# How cold can the Gaussian barrier formula go?

This is a model of a metal contact on a silicon-like semiconductor. Its barrier varies from patch to patch, with mean $\phi$ and standard deviation $\sigma$, and each patch conducts independently by thermionic emission. For a full Gaussian, the apparent barrier is $\phi-\sigma^2/(2V_t)$, where $V_t=k_BT/q$. That is the dashed line.

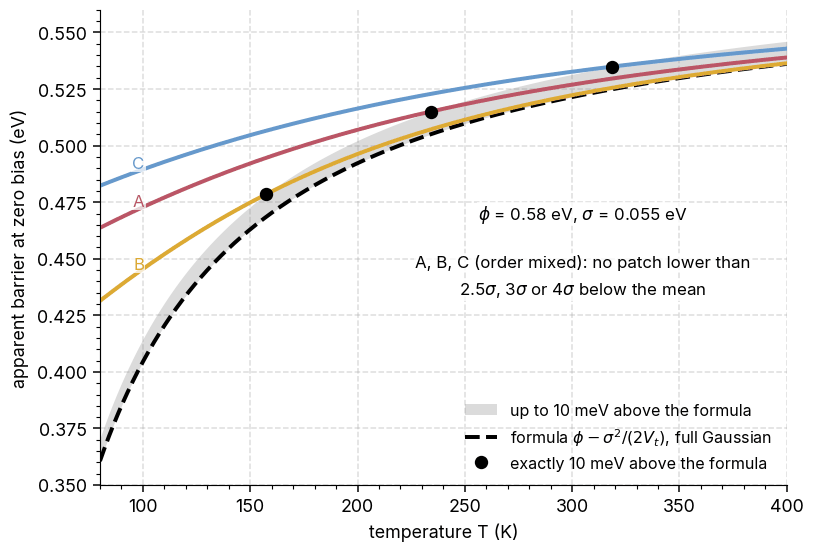

A full Gaussian contains patches of any depth. The solid curves remove everything below a floor. Start at 400 K and follow them to the left. The one that stays in the grey band longest has the deepest floor, $4\sigma$; the one that leaves first has the shallowest, $2.5\sigma$. Now you can put the letters to the floors.

## Where the current meets the floor

In the full Gaussian, most current flows through barriers near $\phi-\sigma^2/V_t$, which is $\sigma/V_t$ standard deviations below the mean. Cooling moves this point deeper. When it reaches the floor, half the current the formula counts on is missing, and the apparent barrier is too high by $V_t\ln 2$.

Try the $4\sigma$ floor. The two meet at $V_t=55/4\approx13.8$ meV, or 160 K, and the error is 9.5 meV. Look at the leftmost dot: it sits almost exactly there.

For $3\sigma$ they meet at 213 K, but $V_t$ is larger, so the same lost half costs 12.7 meV. To get back to 10 meV you must warm the contact further, to the middle dot.

So, for a 10 meV tolerance and this spread, use the formula from about 160 K up to the 400 K drawn here if patches reach $4\sigma$ down, and from about 235 K if they stop at $3\sigma$. For the shallowest floor, read the last dot, and check which side of room temperature it lies on.

One caution if you want currents: at the leftmost dot, those 10 meV already mean a factor of two.

Timing: the run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
